GAILITIS AVERAGE OF RESONANCES BELOW A THRESHOLD

Student: My claim is that an excitation cross-section has to pass continuously through the energy where a new channel opens. Why should its average below the threshold differ from its value above?

Lecturer: Let us fix the premises and derive both sides. An electron moves in the field of a singly charged ion with a fixed nucleus. A channel i is a state of the ion with threshold energy E_i, together with an orbital momentum l of the outer electron. Outside a finite radius the outer electron feels the Coulomb attraction alone. A channel is open if the total energy E exceeds E_i, and closed otherwise. All closed channels in the derivation belong to one threshold E_c, and for them I define ν > 0 by

E = E_c − Ry/ν²,

where Ry is the Rydberg energy.

Student: Which radial functions do you use outside that radius?

Lecturer: A real pair of Coulomb functions, f regular and g irregular at the origin, normalised per unit energy. In an open channel with wave number k they tend, up to a common flux factor, to

f → sin η,  g → −cos η,
η = kr − lπ/2 + ln(2kr)/(k a₀) + σ_l,

with a₀ the Bohr radius and σ_l the Coulomb phase. In a closed channel both contain a part G(r) that grows as r^(−ν) exp(r/(ν a₀)):

growing part of f:  G(r) sin β
growing part of g:  −G(r) cos β
β = π(ν − l).

Now define f⁺ = −g + i f and f⁻ = −g − i f. In an open channel they are exp(+iη) and exp(−iη). With the time factor exp(−iEt/ħ), f⁺ is outgoing and f⁻ incoming. In a closed channel their growing parts are G exp(+iβ) and G exp(−iβ).

Student: And where does χ come from?

Lecturer: From the solutions before any condition at infinity is imposed on the closed channels. Solution j has in channel i the radial function

f⁻_i δ_ij − f⁺_i χ_ij.

So the second index is the entrance channel and the first is the exit channel. The same solutions can be combined into f_i δ_ij − g_i K_ij with K real and symmetric. Inserting f = (f⁺ − f⁻)/(2i) and −g = (f⁺ + f⁻)/2 gives, in matrix form,

f − gK = [f⁺(1 + iK) − f⁻(1 − iK)]/(2i).

Multiplication from the right by −2i(1 − iK)⁻¹ gives f⁻ − f⁺χ with

χ = (1 + iK)(1 − iK)⁻¹.

Since K is real and symmetric, χ† = (1 + iK)⁻¹(1 − iK). All these factors are functions of K and commute, so χ†χ = 1. The matrix χ is unitary and symmetric. My last premise is that χ is a continuous function of energy through E_c.

Student: Unitary over all channels, including closed ones? No electron escapes in a closed channel.

Lecturer: Unitarity of χ follows from K being real and symmetric. It makes no statement yet about escape. The physical matrix S acts among open channels, and we obtain it by removing the growing parts.

STEP 1. REMOVING THE GROWING PARTS

Lecturer: Split χ into blocks, with o for open and c for closed. Take the solutions with open entrance channels and add the closed-entrance solutions with a coefficient matrix B. In the closed channels this gives

f⁻B − f⁺(χ_co + χ_cc B).

Its growing part must vanish. The channels share ν but may have different l, so exp(±iβ) is a diagonal matrix:

exp(−iβ) B = exp(iβ)(χ_co + χ_cc B).

Multiply from the left by exp(−iβ). Since l is an integer, exp(−2iβ) = exp(−2πiν) in every closed channel. Therefore

[χ_cc − exp(−2πiν)] B = −χ_co.

In the open channels the combination reads f⁻ − f⁺(χ_oo + χ_oc B). The incoming part is still the unit matrix, because closed-entrance solutions have f⁻ in closed channels alone. The factor of −f⁺ is therefore S:

S = χ_oo − χ_oc [χ_cc − exp(−2πiν)]⁻¹ χ_co.

Student: How do I know the sign in that exponent is right?

Lecturer: Switch off the open channels and keep one closed channel. Unitarity makes χ_cc a pure phase, say exp(2πiμ). A bound state needs B ≠ 0 with χ_co = 0, hence exp(2πiμ) = exp(−2πiν). That means ν = n − μ with integer n, which is the Rydberg formula with quantum defect μ. The opposite sign would give n + μ.

STEP 2. A SERIES IN THE PHASE

Lecturer: Put z = exp(2πiν), so that |z| = 1. Then

χ_cc − 1/z = −(1 − zχ_cc)/z,

and the inverse is −z(1 − zχ_cc)⁻¹. The two minus signs cancel:

S = χ_oo + z χ_oc (1 − zχ_cc)⁻¹ χ_co.

I want to expand the inverse as a geometric series.

Student: That needs χ_cc to be small. Nothing you assumed makes it small.

Lecturer: The series needs every eigenvalue of χ_cc to have modulus below 1. Take the closed-closed block of χ†χ = 1:

χ_oc†χ_oc + χ_cc†χ_cc = 1.

Let χ_cc v = λv with v normalised. Sandwiching the block between v† and v gives

|λ|² = 1 − |χ_oc v|².

So |λ| < 1 whenever χ_oc v ≠ 0. I take this as a premise: every eigenvector of χ_cc couples to some open channel. Then the series converges uniformly on |z| = 1:

S = χ_oo + Σ_(m≥0) z^(m+1) χ_oc χ_cc^m χ_co.

STEP 3. THE MEAN OF S

Lecturer: Let angle brackets mean the integral over ν from n to n + 1, with χ held constant over this cycle. For integer m,

⟨z^m⟩ = ∫ exp(2πimν) dν = 1 for m = 0, and 0 otherwise.

Uniform convergence permits integration term by term. Every term of the sum carries a positive power of z, so each averages to zero:

⟨S⟩ = χ_oo.

Student: Then we are finished. The average cross-section contains |χ_ij|², the same as above threshold, and there is no jump.

Lecturer: You have squared the average. A cross-section needs the average of the square, and the two differ by the mean square fluctuation:

⟨|S_ij|²⟩ = |⟨S_ij⟩|² + ⟨|S_ij − ⟨S_ij⟩|²⟩.

The second term is non-negative, and it vanishes only if S_ij stays at its mean throughout the cycle.

STEP 4. THE MEAN SQUARE FOR ONE CLOSED CHANNEL

Lecturer: Now let there be a single closed channel c. Then χ_cc is a number, which I call q, and

S_ij = χ_ij + χ_ic χ_cj u,  u = z/(1 − qz) = Σ_(m≥0) q^m z^(m+1).

Squaring the modulus gives

|S_ij|² = |χ_ij|² + 2 Re(χ_ij* χ_ic χ_cj u) + |χ_ic|² |χ_cj|² |u|².

The middle term is the interference between direct and resonant scattering.

Student: Interference shapes each resonance. You can't just drop it.

Lecturer: I average it. Its coefficient is constant over the cycle and ⟨u⟩ = 0 by Step 3, so the interference averages to zero. For the last term, use the double series:

⟨|u|²⟩ = Σ_m Σ_p q^m (q*)^p ⟨z^(m−p)⟩ = Σ_m |q|^(2m) = 1/(1 − |q|²).

The average over z keeps the terms with m = p. The result is

⟨|S_ij|²⟩ = |χ_ij|² + |χ_ic|² |χ_cj|² / (1 − |χ_cc|²).

This is the Gailitis average.

Student: Can probability be conserved if you add a positive term to every exit?

Lecturer: Sum over the open exits i. Column c of χ has unit norm, so Σ_i |χ_ic|² = 1 − |χ_cc|². The added terms therefore sum to |χ_cj|². Column j also has unit norm, so Σ_i |χ_ij|² = 1 − |χ_cj|². The total is 1. The formula shares the probability |χ_cj|² among the open exits in the fractions |χ_ic|²/(1 − |χ_cc|²).

STEP 5. FROM A CYCLE IN ν TO AN ENERGY AVERAGE

Student: A beam has a spread in energy, not in ν. Your average gives equal weight to equal steps of ν.

Lecturer: From E = E_c − Ry/ν² we get dE = 2 Ry ν⁻³ dν. The energy average over the cycle thus carries the weight ν⁻³, which lies between (n + 1)⁻³ and n⁻³. For a non-negative quantity such as |S_ij|², replacing the weight by its extreme values in numerator and denominator gives

[n/(n + 1)]³ ⟨|S_ij|²⟩ ≤ energy average ≤ [(n + 1)/n]³ ⟨|S_ij|²⟩.

Both factors tend to 1 as n → ∞. The cycle's width in energy, Ry[1/n² − 1/(n + 1)²], tends to zero, so the continuous χ becomes constant over it. Approaching threshold from below, the energy average over one cycle tends to the Gailitis average with χ taken at E_c.

STEP 6. THE JUMP

Lecturer: Above E_c the channel c is open and no growing part has to be removed. The physical matrix is then χ itself, and |S_ij|² = |χ_ij|² for the old channels. Comparing the two limits at E_c,

⟨|S_ij|²⟩ below − |S_ij|² above = |χ_ic|² |χ_cj|² / (1 − |χ_cc|²).

The averaged inelastic probability drops by this amount as the energy rises through threshold, provided χ_ic and χ_cj are both non-zero.

Student: My objection about continuity still stands. The functions f and g are continuous, and so is χ. Where does S get a discontinuity?

Lecturer: From the phase 2πν, which passes through infinitely many cycles as E rises to E_c. At z = 1 we have u = 1/(1 − q), and at z = −1 we have u = −1/(1 + q). Their difference is 2/(1 − q²), which is not zero. Both values of z recur in every cycle, so S_ij has no pointwise limit from below. Its average has one, and nothing requires that limit to equal the value above.

ILLUSTRATION: e + Ca⁺, 4s TO 3d BELOW THE 4p LIMIT

Student: Show me this for an electron on Ca⁺. Doesn't the 4p limit carry several closed channels?

Lecturer: That depends on the total symmetry. I take LS coupling without spin-orbit splitting, and the symmetry ¹S, even parity. Total L = 0 requires the outer electron to have the same orbital momentum as the ion. This leaves one channel for each ion state:

s: 4s + s electron (open)
d: 3d + d electron (open)
p: 4p + p electron (closed below the 4p limit)

I assume that 4s and 3d lie below all energies used, and that channels of higher ion states have already been eliminated without resonances in this range. The single-closed-channel formula then applies.

Student: And the numbers in χ?

Lecturer: They are a model's, not Ca⁺ data. I assume this K matrix at the 4p limit:

K_ss = 0.8   K_sd = 0.3   K_sp = 0.5
K_dd = −0.3   K_dp = 0.6   K_pp = 1.2

From χ = (1 + iK)(1 − iK)⁻¹ follow

|χ_ds|² = 0.0592
|χ_ps|² = 0.227
|χ_dp|² = 0.296
|χ_pp|² = 0.477

The entrance is s and the exit is d. The added term is

|χ_dp|² |χ_ps|² / (1 − |χ_pp|²) = 0.129.

So the averaged probability just below the 4p limit is 0.188, against 0.0592 just above it. In this model the average below is more than three times the value above.

The plot below shows |S_ds|² over one cycle of ν just below the 4p limit, with χ held at its value at the limit, together with the Gailitis average of 0.188 and the value of 0.0592 just above the limit. For most of the cycle the probability lies below its average, and the resonance peak lifts that average above the value on the other side of the limit.

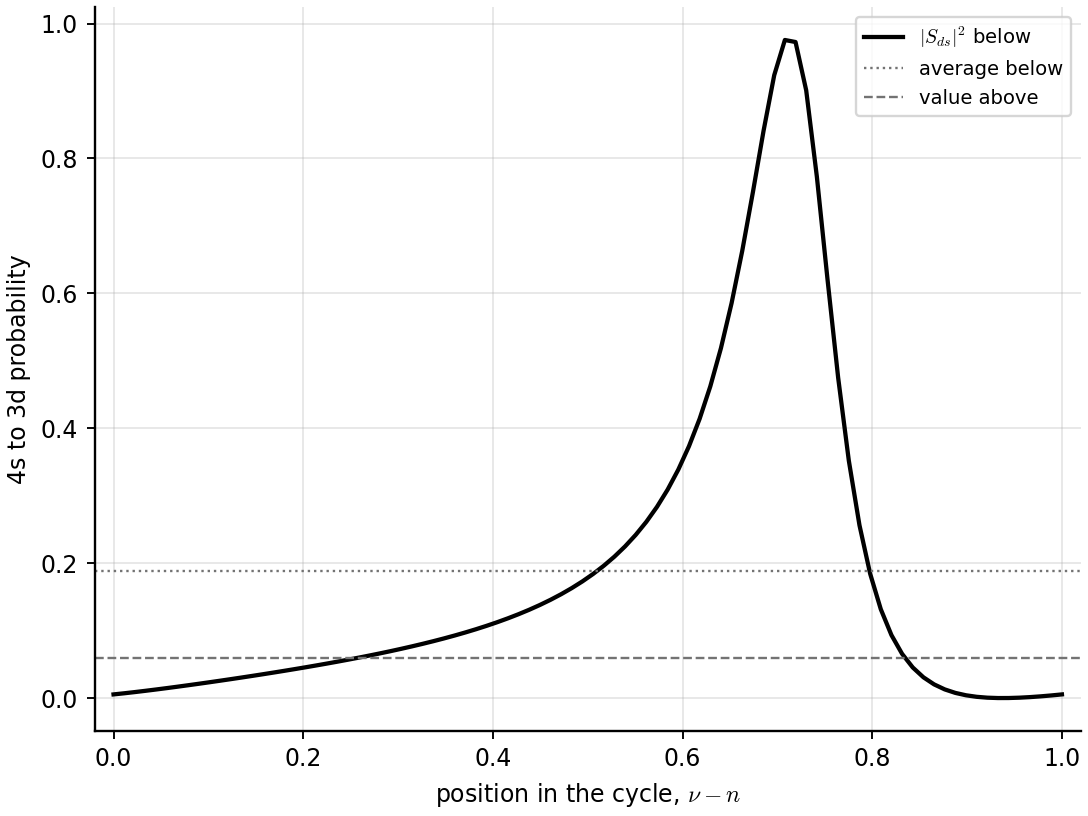

Student: Test the energy weighting at a finite n, with the same χ.

Lecturer: Take the cycle that starts at ν = 20. It spans 3.16 meV. Integrating |S_ds|² with the weight ν⁻³ gives 0.184. The bounds of Step 5 allow a factor of 1.16 either way from 0.188, and the value lies inside them.

Student: Now turn the probability into a cross-section.

Lecturer: For an s-wave electron of wave number k the inelastic cross-section is π/k² times the transition probability. With unpolarised spins, the electron and the 4s ion form a singlet with probability 1/4. Hence this symmetry contributes

σ = (π/4k²) |S_ds|²,  k² = 2 m_e E_p/ħ²,

where E_p is the 4p excitation energy above 4s, equal to the incident energy at the limit. The factor 1/k² is continuous there, so it takes its threshold value on both sides. I assume E_p = 3 eV for the model. Then

averaged σ just below the limit: 0.187 Å²
σ just above the limit: 0.0590 Å²
drop at the limit: 0.128 Å²

Student: So the 4s to 3d excitation loses what the new 4p exit gains?

Lecturer: It loses part of it. Above the limit the 4p exit takes the probability |χ_ps|² = 0.227. Below the limit, the 3d exit receives the fraction |χ_dp|²/(1 − |χ_pp|²) = 0.566 of that probability, and the 4s exit receives the rest. The fraction times 0.227 is the drop of 0.129 in the averaged 4s to 3d probability.